Coulomb and polarisation tails of the exchange-correlation potential

Statement. Let an atom with N ≥ 2 electrons have a spherical singlet ground state, and let its (N−1)-electron ion have a spherical ground state, nondegenerate apart from spin. Far from the nucleus

v_xc(r) = −1/r − α/(2r⁴) + O(r⁻⁶),

where α is the static dipole polarisability of the ion. The term −1/r belongs to exchange and the term −α/(2r⁴) to correlation.

Conventions and premises
• Hartree atomic units are used, α is a polarisability volume, and all potentials are potential energies of an electron that vanish at infinity.
• The Hamiltonian is nonrelativistic and spin-free, with a fixed nucleus and external potential v(r) = −Z/r.
• The ion states Ψ_k have energies E_k and excitation energies Δ_k = E_k − E_0. The atom has energy E and ionisation energy I = E_0 − E = κ²/2 > 0. Sums over k include the continuum.
• Expansions in 1/r may be summed over k and differentiated term by term.
• The density is that of a closed-shell Kohn-Sham ground state whose highest occupied orbital φ_H is a nondegenerate s orbital.
• The amplitude for leaving the ion in its ground state does not vanish at large r.

PROBLEM 1. The ion seen from outside

Let n̂ = r/r, let D = Σ_i r_i be the sum of the ion's electron positions, and define

V_kj(r) = ⟨Ψ_k| Σ_i 1/|r − r_i| |Ψ_j⟩.

Show that, up to exponentially small terms, V_00 = (N−1)/r, and that an excited P state has V_k0 = n̂·D_k0/r². Show also that

α = 2 Σ_k |n̂·D_k0|²/Δ_k.

Solution 1

For r_i < r the multipole expansion begins

1/|r − r_i| = 1/r + n̂·r_i/r² + O(r⁻³).

The ion's ground state has a spherical density. By the shell theorem, the charge inside radius r acts as a point charge at the centre. The charge outside r is exponentially small, which gives V_00.

The multipole operator of rank L connects an S state to states of angular momentum L alone. Hence V_k0 falls as r^(−L−1) for L ≥ 1. It is exponentially small for an excited S state, because the monopole term is (N−1)⟨Ψ_k|Ψ_0⟩/r = 0. For a P state the dipole term remains.

A uniform perturbation 𝓕 n̂·D changes the ion energy in second order by

−𝓕² Σ_k |n̂·D_k0|²/Δ_k.

By definition this change is −α𝓕²/2, which gives the formula for α. The sum runs over complete P multiplets and is therefore independent of n̂.

With 𝓕 = 1/r², the strength of the dipole coupling to an electron at distance r, the energy is −α/(2r⁴). Problems 2 to 4 show that this static energy enters the Kohn-Sham potential unchanged.

PROBLEM 2. One equation for each ion state

Define the amplitudes

d_k(r) = √N ⟨Ψ_k|Ψ(r)⟩,

where the bracket integrates over N−1 electrons of the atomic state Ψ. Spin labels are suppressed. Show that

[−½∇² + v(r) + E_k − E] d_k + Σ_j V_kj d_j = 0 and n(r) = Σ_k |d_k(r)|².

Solution 2

Separate one electron from the atomic Hamiltonian:

H_N = −½∇² + v(r) + H_(N−1) + Σ_i 1/|r − r_i|.

Project H_N Ψ = EΨ onto Ψ_k. The ion Hamiltonian acts to the left and gives E_k. Inserting the complete set Ψ_j beside the repulsion gives the sum over V_kj. No separate exchange term arises, because the antisymmetry of Ψ is contained in the amplitudes.

The density is N times the integral of |Ψ|² over the other electrons. Completeness of the Ψ_k turns this integral into Σ_k |d_k|², with the spin sum included.

If the ion is a spin doublet, its two spin components are not coupled by the spin-free repulsion. In a singlet atom they contribute equally to n. Each component obeys the same radial equations, so the calculation below treats one component and doubles its density.

PROBLEM 3. The polarised ion

Write d_k = g_k d_0 for the P states. Show that

g_k = −(n̂·D_k0) [1/(Δ_k r²) + 2κ/(Δ_k² r³)] + O(r⁻⁴),

and, with β = Σ_k |n̂·D_k0|²/Δ_k², that

½∇²d_0/d_0 = κ²/2 + v + (N−1)/r − α/(2r⁴) − 2κβ/r⁵ + O(r⁻⁶).

Solution 3

Because atom and ion are both S states, d_0 depends on r alone. Its equation gives d_0′/d_0 = −κ + O(1/r).

Insert d_k = g_k d_0 into the equation of channel k and subtract g_k times the equation of channel 0. The external potential and the monopole (N−1)/r cancel. The kinetic operator leaves

−g_k′ d_0′/d_0 − ½∇²g_k = κ g_k′ + O(r⁻⁴).

Couplings between excited states multiply amplitudes of order r⁻² by potentials of order r⁻², so they also enter at order r⁻⁴. What remains is

Δ_k g_k + κ g_k′ = −n̂·D_k0/r² + O(r⁻⁴).

The leading solution is g_k = −n̂·D_k0/(Δ_k r²). Its derivative is +2n̂·D_k0/(Δ_k r³), and inserting this derivative gives the r⁻³ term stated above.

A homogeneous solution of channel k decays with the constant √(2(I + Δ_k)) > κ. It is exponentially small beside d_0 and does not change the expansion.

The equation of channel 0 contains the sum

Σ_k V_0k g_k = −Σ_k |n̂·D_k0|²/(Δ_k r⁴) − 2κ Σ_k |n̂·D_k0|²/(Δ_k² r⁵) + O(r⁻⁶).

The first sum is α/2 by Problem 1, and the second is β. States with L ≥ 2 have both V_0k and g_k of order r⁻³ or smaller, so they contribute at order r⁻⁶ or beyond. This proves the equation for d_0.

PROBLEM 4. From the density to the Kohn-Sham potential

Show that the r⁻⁵ term of Problem 3 cancels in the Kohn-Sham potential v_s, and derive the tail of v_xc.

Solution 4

The Kohn-Sham orbitals move in one local potential, and the lower-lying ones decay faster than φ_H. Up to exponentially small terms, therefore, n = 2|φ_H|². The orbital equation then reads

v_s − ε_H = ½∇²√n/√n.

Problem 3 gives the density in terms of the amplitudes:

n = 2|d_0|² [1 + β/r⁴ + O(r⁻⁵)].

Hence √n is proportional to |d_0| F with F = 1 + β/(2r⁴) + O(r⁻⁵). The product rule gives

½∇²√n/√n = ½∇²d_0/d_0 + (F′/F)(d_0′/d_0) + ½∇²F/F.

Since F′ = −2β/r⁵ and d_0′/d_0 = −κ to leading order, the middle term is +2κβ/r⁵. It cancels the term −2κβ/r⁵ of Problem 3. The last term is of order r⁻⁶.

As r → ∞ the right-hand side tends to κ²/2 while v_s tends to zero. Thus ε_H = −κ²/2 = −I, and

v_s = v + (N−1)/r − α/(2r⁴) + O(r⁻⁶).

By definition v_s = v + v_H + v_xc. The Hartree potential of the spherical density is v_H = N/r up to exponentially small terms. Subtraction gives

v_xc = (N−1)/r − N/r − α/(2r⁴) + O(r⁻⁶) = −1/r − α/(2r⁴) + O(r⁻⁶).

PROBLEM 5. Which part is exchange?

Scale the electron repulsion by λ, with 0 < λ ≤ 1, and choose an external potential v_λ that keeps the density n fixed. Assume that the premises above hold for each λ, that the ion polarisability α_λ stays bounded as λ → 0, and that the remainder is bounded by λC/r⁶ with C independent of λ. Separate the tail into exchange and correlation.

Solution 5

The answer is

v_x = −1/r + O(r⁻⁶) and v_c = −α/(2r⁴) + O(r⁻⁶).

Every V_kj now carries a factor λ. The monopole term is linear in λ, and the polarisation term contains two couplings. Repeating Problems 3 and 4 gives

v_s = v_λ + λ(N−1)/r − λ²α_λ/(2r⁴) + O(r⁻⁶).

The exchange-correlation potential at strength λ is defined by v_s = v_λ + λv_H + v_xc^λ. Therefore

v_xc^λ = −λ/r − λ²α_λ/(2r⁴) + O(r⁻⁶).

At fixed density the exchange energy is linear in λ. For a nondegenerate Kohn-Sham state the correlation energy starts at order λ². With the same orders for their functional derivatives, v_x is the limit of v_xc^λ/λ as λ → 0. In this limit the polarisation term vanishes, because λα_λ → 0, and −1/r remains. Subtracting v_x from v_xc at λ = 1 gives v_c.

The case N = 2 checks the exchange part. One doubly occupied orbital has exchange energy equal to minus half the Hartree energy. Hence v_x = −v_H/2, which tends to −(2/r)/2 = −1/r.

PROBLEM 6. The beryllium atom

Model the Be atom by Z = N = 4 with a closed-shell ground state 1s²2s², and its ion by a spherical 1s²2s ground state. The ion's polarisability is an assumed parameter, α = 24.5 a₀³.

(a) Evaluate the two tail terms at r = 8, 12 and 16 a₀.
(b) Find the radius at which the correlation term is a fraction 0.01 of the exchange term.
(c) An inverted potential contains a constant offset of +1 meV. Find the error in the polarisability read from the tail at 12 a₀, and remove it with a second radius.

Solution 6

The tail for the model atom is

v_xc(r) = −E_h a₀/r − E_h a₀ α/(2r⁴),

with the Hartree energy E_h and the Bohr radius a₀ restored. All results below are values of this two-term formula, with the O(r⁻⁶) remainder omitted.

(a) The two terms are:

r (a₀) | exchange term (eV) | correlation term (meV)
8 | −3.40 | −81.4
12 | −2.27 | −16.1
16 | −1.70 | −5.09

Doubling the radius halves the exchange term and divides the correlation term by 16.

(b) The ratio of the correlation term to the exchange term is α/(2r³). Setting it equal to f gives

r_f = [α/(2f)]^(1/3).

For f = 0.01 the model gives r_f = 10.7 a₀.

The plot below shows the magnitudes of the two tail terms against r for α = 24.5 a₀³, together with the exchange term multiplied by f = 0.01. The correlation term falls much faster than the exchange term and crosses the reduced exchange curve at r_f. Beyond this radius it is less than the fraction f of the exchange term.

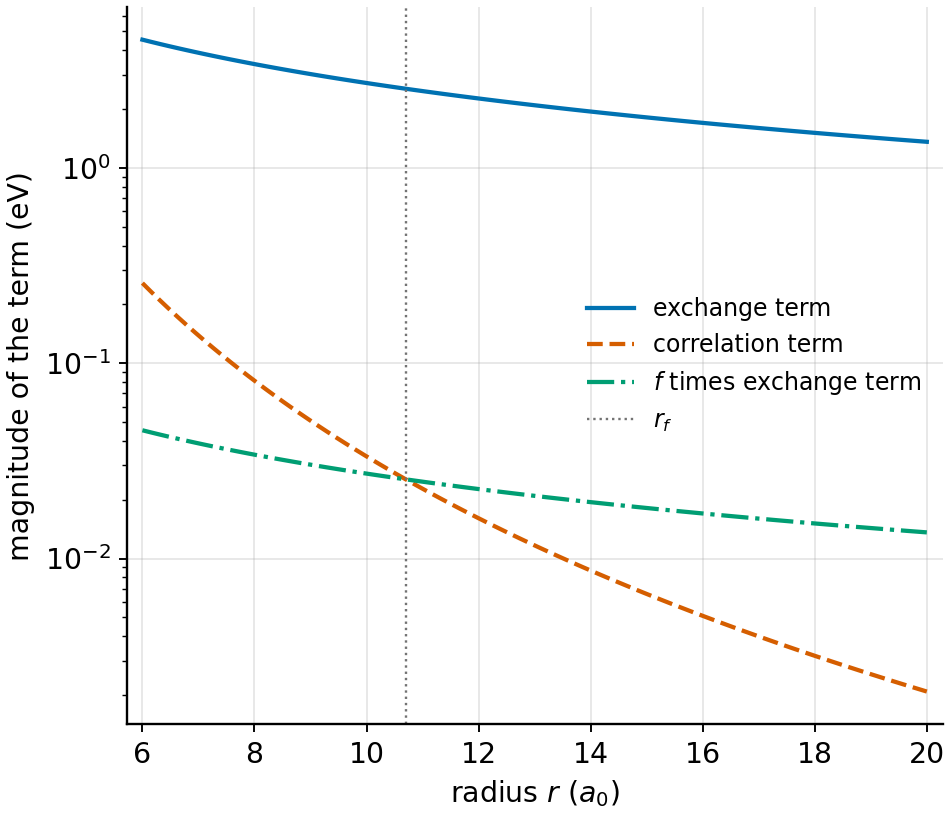

(c) Let w(r) = v_xc(r) + E_h a₀/r + c, where c is the offset. Reading the polarisability from one radius gives

α_read = −2r⁴ w(r)/(E_h a₀) = α − 2r⁴c/(E_h a₀).

A positive offset lowers the reading. At 12 a₀ the reading is 23.0 a₀³, which is 1.52 a₀³ below the assumed value. The error grows as r⁴.

The difference of w at two radii r_a < r_b contains no offset. Solving it for the polarisability gives

α = 2[w(r_b) − w(r_a)] / [E_h a₀ (r_a⁻⁴ − r_b⁻⁴)].

With r_a = 8 a₀ and r_b = 12 a₀, this formula returns 24.5 a₀³, the polarisability put into the model. The Coulomb tail fixes the term to be subtracted, and the remaining r⁻⁴ tail determines the polarisability of the ion.